# Thermionic-field leakage of a vertical Schottky diode

Under reverse bias, a Schottky diode on an n-type drift layer leaks because electrons pass from the metal into the conduction band of the semiconductor. An electron of higher energy meets a thinner barrier, but the metal holds fewer electrons at that energy. We show that the product of supply and transmission has a peak below the top of the barrier, and we integrate over this peak to obtain the leakage as a function of surface field and temperature. Transport through the peak, which is thermal excitation followed by tunnelling, is called thermionic-field emission.

## 1. Conventions and premises

The metal fills $x<0$ and the semiconductor fills $x>0$. Energies are measured upward from the Fermi level of the metal, and $U(x)$ is the conduction-band edge. The barrier height $\phi_B=U(0)$ is an energy. The elementary charge $q$, the surface field $E$, the reverse voltage $V_R$ and the leakage current density $J$ are positive magnitudes. The temperature is $T$, Boltzmann's constant is $k_B$, and the equations are in SI units.

The model rests on five premises.

1. **Electrostatics.** The contact is planar and laterally uniform. The drift layer is nondegenerate, has permittivity $\epsilon_s$ and a uniform density $N_D$ of ionised donors, and is thicker than the depletion region, which is treated in the depletion approximation. The barrier height is independent of field and temperature, and the potential contains no image-force term.
2. **Band structure.** There is one isotropic, parabolic conduction band with effective mass $m$ and two spin states. The same parabola, with an imaginary wave number, describes an electron under the barrier. The band gap $U_g$ exceeds $\phi_B$. Energies of motion along $x$ are counted down to $\phi_B-U_g$, the valence-band edge at the interface.
3. **Transport.** Electrons cross the barrier elastically, without traps, and conserve their wave vector $\mathbf{k}_\parallel$ parallel to the interface. The metal fills every incoming state according to the Fermi–Dirac distribution. Every electron that crosses is collected.
4. **Transmission.** Below the barrier top, the transmission probability is the leading-order Wentzel–Kramers–Brillouin (WKB) exponential with unit prefactor. Above the top it is 1.
5. **Large reverse bias.** The voltage satisfies $qV_R\gg U_g$ and $qV_R-U_g\gg k_BT$.

The semiconductor enters through $m$, $\epsilon_s$, $U_g$ and $N_D$, so the same formulas serve a GaN or a SiC drift layer described by these premises. The conditions needed for the integration itself are derived in Section 6.

## 2. The shape of the barrier

In a depletion region of width $L$, Poisson's equation for the electron energy reads

$$
\frac{d^2U}{dx^2}=\frac{q^2N_D}{\epsilon_s}.
$$

We integrate twice, with $U(0)=\phi_B$ and with zero field at $x=L$:

$$
U(x)=\phi_B-qEx\left(1-\frac{x}{2L}\right),\qquad E=\frac{qN_DL}{\epsilon_s}. \tag{1}
$$

The total band bending is $qV_t=U(0)-U(L)=qEL/2$, where $V_t=V_R+V_{bi}$ is the sum of the reverse voltage and the built-in voltage. Eliminating $L$ links the surface field to the voltage:

$$
E^2=\frac{2qN_DV_t}{\epsilon_s}. \tag{2}
$$

In the nondegenerate neutral region the band edge lies $k_BT\ln(N_c/N_D)$ above the local Fermi level, with the effective density of states $N_c=2\left[mk_BT/(2\pi\hbar^2)\right]^{3/2}$. The built-in voltage therefore follows from $qV_{bi}=\phi_B-k_BT\ln(N_c/N_D)$.

For $x\ll L$ the quadratic term of Eq. (1) is small beside the linear one, and the barrier becomes a triangle:

$$
U(x)=\phi_B-qEx. \tag{3}
$$

We work with Eq. (3) and calculate the effect of the omitted term at the end of the next section.

## 3. Transmission through the triangle

The potential depends on $x$ alone, so the motion separates. The total energy of an electron is $w+w_\parallel$, where $w_\parallel=\hbar^2k_\parallel^2/(2m)$ belongs to the motion along the interface and $w$ is the normal energy. Both are conserved by premise 3. We define the depth of the normal energy below the barrier top as

$$
u=\phi_B-w .
$$

An electron with $u>0$ is under the barrier from $x=0$ to the turning point $x_t=u/(qE)$, where $U(x_t)=w$. In this interval the Schrödinger equation is

$$
\frac{d^2\psi}{dx^2}=\kappa^2\psi,\qquad \kappa(x)=\frac{\sqrt{2m\,(u-qEx)}}{\hbar}.
$$

Substituting $\psi=e^{-S/\hbar}$ gives $(S')^2-\hbar S''=\hbar^2\kappa^2$. At leading order in $\hbar$ the term $\hbar S''$ is dropped, so that $S'=\hbar\kappa$ and the amplitude decays by the factor $\exp(-\int\kappa\,dx)$. The probability is the square of the amplitude. With premise 4, the transmission is $D=e^{-\Theta}$, where

$$
\Theta(u)=2\int_0^{x_t}\kappa\,dx=\frac{2\sqrt{2mu}}{\hbar}\,x_t\int_0^1\sqrt{1-z}\,dz .
$$

Here $z=x/x_t$. The last integral equals $2/3$, and inserting $x_t$ gives

$$
D(u)=e^{-\Theta(u)},\qquad \Theta(u)=\frac{4\sqrt{2m}}{3q\hbar E}\,u^{3/2}\qquad(u>0). \tag{4}
$$

The power $3/2$ has two sources: the width of the barrier grows as $u$, and the decay constant grows as $\sqrt u$.

The quadratic term of Eq. (1) raises the band edge by $\delta U=qEx^2/(2L)$. The accompanying shift of the turning point does not contribute at first order, because $\kappa$ vanishes there. Expanding the square root in $\kappa$ and using $\int_0^1z^2(1-z)^{-1/2}dz=16/15$, we find

$$
\delta\Theta=\frac{\sqrt{2m}}{\hbar}\int_0^{x_t}\frac{\delta U\,dx}{\sqrt{u-qEx}}=\frac{2}{5}\,\frac{x_t}{L}\,\Theta . \tag{5}
$$

The curvature multiplies the transmission by $e^{-\delta\Theta}$, so the triangle may be used where $\delta\Theta\ll1$.

## 4. The supply of electrons and the current integral

The current from the metal is the sum, over all states moving toward the barrier, of charge times velocity times occupation times transmission. With a factor 2 for spin,

$$
J=2q\int\frac{d^2k_\parallel}{(2\pi)^2}\int\frac{dk_x}{2\pi}\,v_x\,D\,f(w+w_\parallel),\qquad f(e)=\frac{1}{1+e^{e/k_BT}},
$$

where the argument of $f$ is the total energy.

The opposite flow comes from the semiconductor, whose Fermi level lies at $-qV_R$. For every total energy above $-U_g$, which includes all the states we count, the occupation on the semiconductor side is less than $2\exp[-(qV_R-U_g)/k_BT]$ times the occupation on the metal side. By premise 5 this factor is small, and we drop the opposite flow.

Two changes of variable turn the sum over states into an integral over energy. First, the group velocity is $v_x=\hbar^{-1}\,\partial w/\partial k_x$, so $v_x\,dk_x=dw/\hbar$ for any dispersion along $x$. Second, the definition of $w_\parallel$ gives $d^2k_\parallel/(2\pi)^2=m\,dw_\parallel/(2\pi\hbar^2)$ after integration over direction. The transmission does not depend on $w_\parallel$, so that integral can be done at once:

$$
\int_0^\infty f(w+w_\parallel)\,dw_\parallel=k_BT\,\ln\left(1+e^{-w/k_BT}\right).
$$

The logarithm is the supply function. The constant factors combine to

$$
2q\cdot\frac{1}{2\pi\hbar}\cdot\frac{m}{2\pi\hbar^2}\cdot k_BT=\frac{A^*T}{k_B},\qquad A^*=\frac{qmk_B^2}{2\pi^2\hbar^3},
$$

where $A^*$ is the Richardson constant for the mass $m$. The current density is then

$$
J=A^*T^2\int_{\phi_B-U_g}^{\infty}D\,\ln\left(1+e^{-w/k_BT}\right)\frac{dw}{k_BT}. \tag{6}
$$

Equation (6), with $D$ from Eq. (4) below the top and $D=1$ above it, is the current of the triangular-barrier model with full Fermi–Dirac statistics.

### The Boltzmann limit

For $\zeta=e^{-w/k_BT}$, the logarithm obeys $\zeta-\zeta^2/2\le\ln(1+\zeta)\le\zeta$. Replacing it by $\zeta$ therefore overestimates the supply, by a fraction of at most $\zeta/2$ of the replaced value. This fraction is small for electrons several $k_BT$ above the metal Fermi level. We make the replacement now, and in Section 6 we require that the current flow at such energies.

The Boltzmann factor splits as $e^{-w/k_BT}=e^{-\phi_B/k_BT}e^{u/k_BT}$. The electrons above the barrier top have $u<0$ and $D=1$, and their part of the integral is the thermionic-emission current

$$
J_0=A^*T^2e^{-\phi_B/k_BT}. \tag{7}
$$

Adding the electrons below the top gives

$$
J=J_0\,(1+I),\qquad I=\int_0^{U_g}e^{G(u)}\,\frac{du}{k_BT},\qquad G(u)=\frac{u}{k_BT}-\Theta(u). \tag{8}
$$

The number $I$ is the ratio of the tunnelling current to the current over the barrier.

## 5. The saddle-point evaluation

### Position of the peak

The first term of $G$ is the gain in supply on going down by $u$, and the second is the loss in transmission. The gain is linear in $u$ and dominates at small depth. The loss grows as $u^{3/2}$ and dominates at large depth. The derivatives are

$$
G'(u)=\frac{1}{k_BT}-\frac{2\sqrt{2mu}}{q\hbar E},\qquad G''(u)=-\frac{\sqrt{2m}}{q\hbar E\,\sqrt u}.
$$

Since $G''<0$ for all $u>0$, the function $G$ has a single maximum. Setting $G'=0$ gives its depth:

$$
u_*=\frac{(q\hbar E)^2}{8m\,(k_BT)^2}. \tag{9}
$$

The tunnelling energy, meaning the normal energy at the peak, is $w_*=\phi_B-u_*$. It moves down from the barrier top as the field rises or the temperature falls. The depth $u_*$ does not depend on the barrier height.

### Height of the peak

Because $\Theta\propto u^{3/2}$, its derivative is $\Theta'=3\Theta/(2u)$. At the peak $\Theta'=1/k_BT$, so $\Theta(u_*)=2u_*/(3k_BT)$. The loss in transmission thus cancels two thirds of the gain in supply, and one third remains:

$$
\Lambda\equiv G(u_*)=\frac{u_*}{3k_BT}=\frac{(q\hbar E)^2}{24m\,(k_BT)^3}. \tag{10}
$$

At the peak the supply is $e^{3\Lambda}$ times that at the barrier top, the transmission is $e^{-2\Lambda}$, and their product is $e^{\Lambda}$.

### Width of the peak

The condition $G'(u_*)=0$ can be written as $\sqrt{2m}/(q\hbar E)=1/(2k_BT\sqrt{u_*})$. Inserting this in the second derivative gives $G''(u_*)=-1/(2k_BTu_*)$. To second order about the peak,

$$
G(u)\simeq\Lambda-\frac{(u-u_*)^2}{2\sigma^2},\qquad \sigma=\sqrt{2k_BT\,u_*}=\sqrt{6\Lambda}\;k_BT. \tag{11}
$$

The current is therefore distributed over normal energy as a Gaussian of standard deviation $\sigma$, which we call the width.

### The integral

Laplace's method, the saddle-point method for a real integrand, replaces $G$ by Eq. (11) and extends the limits to infinity. It applies when the peak lies many widths inside the range of integration. The Gaussian integral gives

$$
I\simeq\frac{\sqrt{2\pi}\,\sigma}{k_BT}\,e^{\Lambda}=\sqrt{12\pi\Lambda}\;e^{\Lambda}.
$$

For large $\Lambda$ the 1 in Eq. (8) is exponentially small beside $I$, and we drop it. The leakage is

$$
J\simeq J_0\,\sqrt{12\pi\Lambda}\;e^{\Lambda}. \tag{12}
$$

To display the field and temperature, we insert $\sqrt{12\pi\Lambda}=q\hbar E\sqrt{\pi/[2m(k_BT)^3]}$ and the expressions for $J_0$ and $A^*$:

$$
\boxed{\,J\simeq\frac{q^2E\sqrt{mk_BT}}{(2\pi)^{3/2}\hbar^2}\,\exp\left[-\frac{\phi_B}{k_BT}+\frac{(q\hbar E)^2}{24m\,(k_BT)^3}\right]} \tag{13}
$$

This is the thermionic-field leakage of the triangular barrier. The exponent comes from the height of the peak. The prefactor is linear in $E$ because the width of the peak is linear in $E$.

### The first correction

The error of the Gaussian replacement follows from the substitution $u=u_*(1+y)^2$, which turns $G$ into a polynomial:

$$
G=\Lambda\left[3(1+y)^2-2(1+y)^3\right]=\Lambda\left(1-3y^2-2y^3\right).
$$

With $du/k_BT=6\Lambda(1+y)\,dy$, the integral becomes

$$
I=6\Lambda e^{\Lambda}\int(1+y)\,e^{-3\Lambda y^2}\,e^{-2\Lambda y^3}\,dy .
$$

The Gaussian factor confines $y$ to values of order $\Lambda^{-1/2}$, so both $y$ and $\Lambda y^3$ are of that order. We expand the last exponential as $1-2\Lambda y^3+2\Lambda^2y^6$, multiply by $1+y$, and extend the limits to infinity. The odd powers integrate to zero. Through order $1/\Lambda$, the even terms are $1-2\Lambda y^4+2\Lambda^2y^6$.

The Gaussian has variance $1/(6\Lambda)$, so its moments are $\langle y^4\rangle=1/(12\Lambda^2)$ and $\langle y^6\rangle=5/(72\Lambda^3)$. The two corrections add up to $-1/(6\Lambda)+5/(36\Lambda)=-1/(36\Lambda)$, and

$$
I\simeq\sqrt{12\pi\Lambda}\;e^{\Lambda}\left(1-\frac{1}{36\Lambda}\right). \tag{14}
$$

At large $\Lambda$, the Gaussian replacement thus overestimates the integral by the fraction $1/(36\Lambda)$.

## 6. Range of validity

Beyond the five premises, the derivation used three conditions. We state them with the help of two characteristic fields,

$$
E_1=\frac{\sqrt{24m\,(k_BT)^3}}{q\hbar},\qquad E_2=\frac{k_BT\sqrt{8m\phi_B}}{q\hbar}. \tag{15}
$$

By Eqs. (9) and (10), $\Lambda=(E/E_1)^2$ and $u_*=\phi_B(E/E_2)^2$. At $E_1$ the exponent $\Lambda$ equals 1, and at $E_2$ the tunnelling energy reaches the metal Fermi level.

**The peak lies well below the barrier top.** Its distance from the top, counted in widths, must be large:

$$
n_{\mathrm{top}}=\frac{u_*}{\sigma}=\sqrt{\frac{3\Lambda}{2}}=\sqrt{\frac32}\,\frac{E}{E_1}\gg1. \tag{16}
$$

This condition allows the lower limit of $I$ to be extended and the current over the barrier to be dropped. In the opposite limit $E\to0$, Eq. (13) tends to zero, whereas Eq. (8) tends to $J_0$.

**The peak lies well above the metal Fermi level.** The corresponding distance must also be large:

$$
n_F=\frac{\phi_B-u_*}{\sigma}=\sqrt{\frac{\phi_B}{2k_BT}}\left(\frac{E_2}{E}-\frac{E}{E_2}\right)\gg1. \tag{17}
$$

Equation (16) makes $\sigma$ larger than $k_BT$. Equation (17) then places the whole peak many $k_BT$ above the Fermi level, which justifies the Boltzmann supply. Since $U_g>\phi_B$, it also allows the upper limit of $I$ to be extended.

**The barrier is triangular along the tunnelling path.** At the peak the path has length $x_*=u_*/(qE)$, and $\Theta=2\Lambda$. Equation (5) then requires

$$
\delta\Theta_*=\frac45\,\Lambda\,\frac{x_*}{L}\ll1. \tag{18}
$$

A tunnelling energy between the Fermi level and the barrier top, which means $0<E<E_2$, is thus necessary for Eq. (13), and Eqs. (16) and (17) add a margin at each end. The upper margin is needed because at $E=E_2$ half of the Gaussian lies below the Fermi level, where the Boltzmann factor exceeds the Fermi–Dirac supply by a ratio that grows with depth.

The two fields are in the ratio $E_2/E_1=\sqrt{\phi_B/(3k_BT)}$, so a window between them requires $\phi_B\gg3k_BT$. Since $E_2\propto T$, cooling a diode at fixed field moves it toward the upper end of the window.

## 7. Consequences for measurement and design

The following relations are consequences of Eq. (13) and share its range of validity.

**Field dependence.** The prefactor is proportional to $E$ and $\Lambda$ is proportional to $E^2$, so

$$
\frac{\partial\ln J}{\partial\ln E}=1+2\Lambda. \tag{19}
$$

A plot of $\ln(J/E)$ against $E^2$ is a straight line of slope $1/E_1^2$. At known temperature the slope gives $m$, and the intercept then gives $\phi_B$.

**Voltage dependence.** Substituting Eq. (2) in Eq. (10) makes the exponent linear in the voltage:

$$
\Lambda=\frac{V_t}{V_s},\qquad V_s=\frac{12\,m\,\epsilon_s\,(k_BT)^3}{q^3\hbar^2N_D}. \tag{20}
$$

Hence $J\propto\sqrt{V_t}\,\exp(V_t/V_s)$, and the reverse current does not saturate. Doping and voltage enter Eq. (13) through the surface field alone. Halving $N_D$ at fixed $V_t$ halves $\Lambda$.

**Temperature dependence.** Let $\beta=1/(k_BT)$. At fixed field the prefactor of Eq. (13) varies as $\beta^{-1/2}$, and $\Lambda$ varies as $\beta^3$. The local slope of an Arrhenius plot is therefore

$$
U_a=-\frac{\partial\ln J}{\partial\beta}=\phi_B-3\Lambda k_BT+\frac{k_BT}{2}=w_*+\frac{k_BT}{2}. \tag{21}
$$

The activation energy $U_a$ is the tunnelling energy plus half of $k_BT$. It falls with increasing field although the barrier height is fixed. The exponent of Eq. (13) can also be written as $-(\phi_B-u_*/3)/k_BT$, so the apparent barrier lowering read from the exponent is one third of the depth $u_*$ that appears in the Arrhenius slope.

**Field allowed by a leakage limit.** Setting $J=J_{\max}$ in Eq. (12) and squaring gives $2\Lambda e^{2\Lambda}=(J_{\max}/J_0)^2/(6\pi)$. The principal branch $W_0$ of the Lambert function, defined by $W_0(s)\,e^{W_0(s)}=s$, solves this equation:

$$
E_{\max}=E_1\sqrt{\frac12\,W_0\!\left(\frac{J_{\max}^2}{6\pi J_0^2}\right)}. \tag{22}
$$

Since $J$ increases with $E$, the leakage limit is met at surface fields up to $E_{\max}$, provided that this field satisfies Eqs. (16) to (18).

## 8. Numerical illustration: titanium on 4H-SiC

We take a model of a Ti contact on n-type 4H-SiC at a temperature of 300 K and a surface field of 1 MV/cm. The band gap is the compiled value 3.26 eV (listed by Deguchi, 2016, without a temperature), which we use to set the lower limit of Eq. (6). The other parameters are assumed: a barrier height of 1.2 eV, an effective mass of 0.3 free-electron masses in a single isotropic valley, a relative permittivity of 10, and a donor density of 10¹⁶ cm⁻³. The results below rest on these assumed values and belong to the model.

**Bias.** Equations (1) and (2) give a depletion width of 5.53 µm and a band bending of 276 V. The built-in voltage is 1.04 V, so the reverse voltage is 275 V, which satisfies premise 5.

**The peak.** The thermal energy is 25.9 meV. Equations (9) to (11) and (15) give the following values.

| Quantity | Symbol | Value |
|---|---|---|
| Depth below the barrier top | $u_*$ | 0.475 eV |
| Tunnelling energy above the Fermi level | $w_*$ | 0.725 eV |
| Width of the peak | $\sigma$ | 0.157 eV |
| Length of the tunnelling path | $x_*$ | 4.75 nm |
| Field term in the exponent | $\Lambda$ | 6.13 |
| Transmission at the peak | $e^{-2\Lambda}$ | 4.78 × 10⁻⁶ |
| Lower characteristic field | $E_1$ | 0.404 MV/cm |
| Upper characteristic field | $E_2$ | 1.59 MV/cm |

**The conditions.** The peak lies 3.0 widths below the barrier top and 4.6 widths above the Fermi level. The curvature term of Eq. (18) is 0.0042, so the triangular shape changes the transmission at the peak by less than 1 percent.

**The current.** The Richardson constant is 36.1 A/(cm² K²), and Eq. (7) gives a current density over the barrier of 2.25 × 10⁻¹⁴ A/cm². Tunnelling multiplies it by $\sqrt{12\pi\Lambda}\,e^{\Lambda}$, which equals 6950. Equation (13) therefore gives a leakage of **1.56 × 10⁻¹⁰ A/cm²**.

Numerical integration of Eq. (6), with the Fermi–Dirac supply and without the Gaussian replacement, gives 1.56 × 10⁻¹⁰ A/cm². The closed form is higher by 0.51 percent, of which the term $1/(36\Lambda)$ of Eq. (14) accounts for 0.45 percentage points.

**The window.** The next table repeats the comparison for the same contact at other surface fields.

| $E$ (MV/cm) | $\Lambda$ | $n_F$ | Eq. (13) (A/cm²) | Eq. (6) (A/cm²) | Ratio |
|---|---|---|---|---|---|
| 0.4 | 0.980 | 17.93 | 3.64 × 10⁻¹³ | 3.57 × 10⁻¹³ | 1.02 |
| 0.7 | 3.00 | 8.82 | 4.81 × 10⁻¹² | 4.76 × 10⁻¹² | 1.01 |
| 1.0 | 6.13 | 4.63 | 1.56 × 10⁻¹⁰ | 1.56 × 10⁻¹⁰ | 1.01 |
| 1.3 | 10.4 | 1.95 | 1.39 × 10⁻⁸ | 1.35 × 10⁻⁸ | 1.03 |
| 1.6 | 15.7 | -0.06 | 3.53 × 10⁻⁶ | 1.77 × 10⁻⁶ | 2.00 |
| 2.0 | 24.5 | -2.23 | 0.0299 | 3.96 × 10⁻⁴ | 75.6 |

In the first four rows the closed form agrees with the integral to within 5 percent. In the fifth row the Gaussian is centred close to the Fermi level, and the closed form is about twice the integral. In the last row its centre lies below the Fermi level, Eq. (17) is violated, and the closed form is more than ten times too large.

The closed form follows the full integral over more than four decades of current and departs from it at both ends, as the figure shows by plotting Eqs. (13) and (6) against the surface field at 300 K, with a barrier height of 1.2 eV and an effective mass of 0.3 free-electron masses. Far below $E_1$ the closed form drops under the thermionic current $J_0$, which the integral approaches as the field vanishes. Near $E_2$ the tunnelling energy reaches the metal Fermi level, and from there on the Boltzmann supply makes the closed form too large by a factor that grows rapidly with the field.

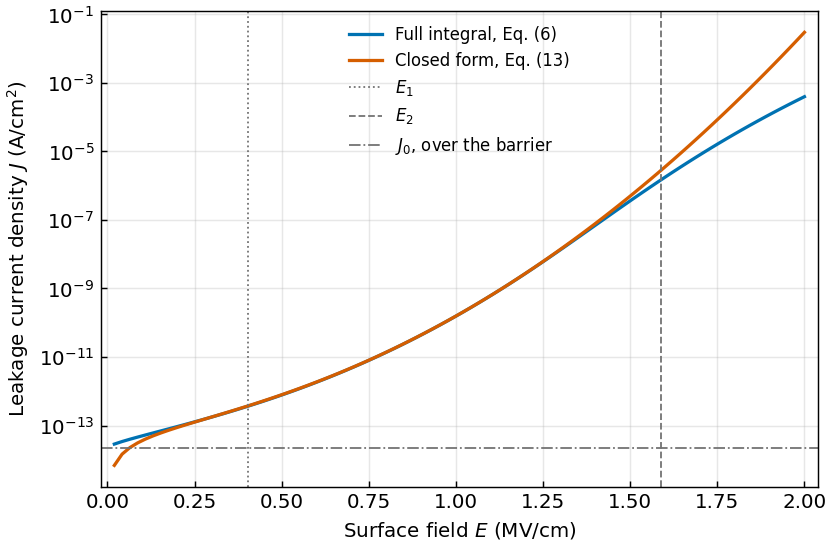

**Sensitivity and design limit.** At 1 MV/cm, the logarithmic slope of Eq. (19) is 13.3, and the voltage scale $V_s$ of Eq. (20) is 45.1 V. Equation (21) gives an activation energy of 0.738 eV for the barrier of 1.2 eV. For a leakage limit of 10⁻⁹ A/cm², Eq. (22) allows a surface field of 1.13 MV/cm, at which the peak still lies 3.3 widths above the Fermi level.